\subsection*{Inverse-square law of field-effect surface passivation}

\textbf{Statement.} An insulator holds a fixed charge $Q$ per area on a semiconductor of permittivity $\varepsilon_s$, dopant density $N$ and temperature $T$. Let $\Delta n$ be the excess carrier density at the edge of the space-charge layer and $U$ the surface recombination rate per area. If $Q$ strongly accumulates or inverts the surface,
\begin{equation}\label{eq:law}
S_{\mathrm{eff}}\equiv\frac{U}{\Delta n}=\frac{2\varepsilon_s kT\,S_m\,(N+\Delta n)}{Q^2},
\end{equation}
where $S_m$ is the capture velocity of the repelled carrier: $S_p$ (holes) for $Q>0$, $S_n$ (electrons) for $Q<0$.

The premises are Boltzmann statistics, flat quasi-Fermi levels, fully ionised dopants and one recombining interface level. The space-charge layer carries the whole countercharge $-Q$. Thermal emission from the level and equilibrium minority carriers are neglected. ``Strongly'' means the inequalities \eqref{eq:strong}.

\textbf{Proof.} Let $q$ be the elementary charge, $\psi$ the potential relative to the neutral bulk, and $u=q\psi/kT$. With subscripts $b$ for bulk and $s$ for surface, $n=n_be^{u}$ and $p=p_be^{-u}$, so $n_sp_s=n_bp_b=\Delta n(N+\Delta n)$. Poisson's equation reads $\varepsilon_s\psi''=q[n-p-(n_b-p_b)]$. Multiplying by $\psi'$, integrating and using Gauss's law, $Q=-\varepsilon_s\psi'_s$, gives
\begin{equation}\label{eq:charge}
n_Q\equiv\frac{Q^2}{2\varepsilon_s kT}=n_b(e^{u_s}-1)+p_b(e^{-u_s}-1)-(n_b-p_b)u_s,
\end{equation}
where $u_s$ has the sign of $Q$. The Shockley--Read--Hall rate is
\begin{equation}\label{eq:srh}
U=\frac{n_sp_s}{n_s/S_p+p_s/S_n}.
\end{equation}
With $S_a$ the capture velocity of the attracted carrier, require
\begin{equation}\label{eq:strong}
n_Q\gg n_b+p_b+N|u_s|,\qquad n_Q^2\gg\frac{S_m}{S_a}\,n_bp_b .
\end{equation}
The first inequality makes the attracted carrier's surface density equal to $n_Q$. The second reduces the denominator of \eqref{eq:srh} to $n_Q/S_m$. Hence $U=S_m\Delta n(N+\Delta n)/n_Q$, which is \eqref{eq:law}.

\textbf{Question.} A model silicon nitride film covers n-type silicon with $N$ = 5 × 10¹⁴ cm$^{-3}$, injected to $\Delta n$ = 5 × 10¹⁵ cm$^{-3}$ at 300 K. Assume $Q/q$ = +5 × 10¹¹ cm$^{-2}$, $S_p$ = 1000 cm/s and $S_n$ = 10000 cm/s. Silicon's relative permittivity is 11.7 (compiled value, Ioffe Institute). How does $S_{\mathrm{eff}}$ respond when one quantity changes and all other inputs stay fixed?

\textbf{Reasoning.} Hole capture limits recombination, and the surface hole density is $n_bp_b/n_Q$.
\begin{itemize}
\item Doubling $Q$ puts twice the screening charge into half the effective thickness $|Q|/(qn_Q)=2\varepsilon_s kT/(q|Q|)$. Surface electrons quadruple, so surface holes and $S_{\mathrm{eff}}$ fall to a quarter.
\item Doubling $\Delta n$ at high injection nearly quadruples $n_bp_b$, so $U/\Delta n$ nearly doubles.
\item Doubling $N$ raises $n_bp_b$ and $S_{\mathrm{eff}}$ by just the fraction $N/(N+\Delta n)$.
\item Heating thickens the electron layer and dilutes it, so $S_{\mathrm{eff}}$ rises in proportion to $T$.
\item Doubling $S_n$ speeds up the step that is not limiting and leaves \eqref{eq:law} unchanged.
\item Reversing $Q$ inverts the surface. Electron capture becomes limiting, which multiplies $S_{\mathrm{eff}}$ by $S_n/S_p$.
\end{itemize}

\textbf{Calculation.} Initially $n_Q$ = 7.48 × 10¹⁷ cm$^{-3}$, and \eqref{eq:law} gives $S_{\mathrm{eff}}$ = 7.35 cm/s for the model. Solving \eqref{eq:charge} numerically gives $u_s$ = 4.93, and \eqref{eq:srh} then yields 7.23 cm/s. The changes multiply $S_{\mathrm{eff}}$ by these factors:

\begin{center}
\begin{tabular}{lcc}
\hline
Change & Law \eqref{eq:law} & Equations \eqref{eq:charge}, \eqref{eq:srh}\\
\hline
$Q\to2Q$ & 0.250 & 0.253\\
$\Delta n\to2\Delta n$ & 1.909 & 1.885\\
$N\to2N$ & 1.091 & 1.087\\
$T\to$ 360 K & 1.200 & 1.196\\
$S_n\to2S_n$ & 1.000 & 1.000\\
$Q\to-Q$ & 10.00 & 10.06\\
\hline
\end{tabular}
\end{center}

Each predicted factor holds within 2\%. In a wafer of thickness $W$ with two such surfaces and uniform $\Delta n$, the surface-limited lifetime $W\Delta n/(2U)=W/(2S_{\mathrm{eff}})$ changes by the reciprocal factors.

Two parallel lines of slope $-2$, a factor $S_n/S_p$ apart, represent the law \eqref{eq:law} for accumulation ($Q>0$) and inversion ($Q<0$) in the logarithmic plot of $S_{\mathrm{eff}}$ against $|Q|/q$, with all other inputs at their initial values. The numerical solutions of \eqref{eq:charge} and \eqref{eq:srh} have practically joined these lines at the model film's 5 × 10¹¹ cm$^{-2}$. At weaker charge the inequalities \eqref{eq:strong} begin to fail, and the law overestimates $S_{\mathrm{eff}}$ for both signs.

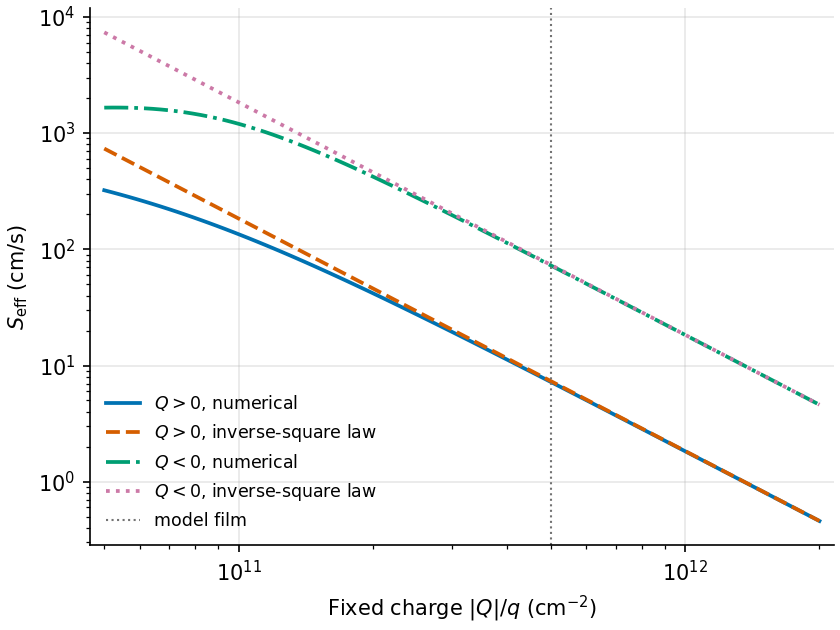

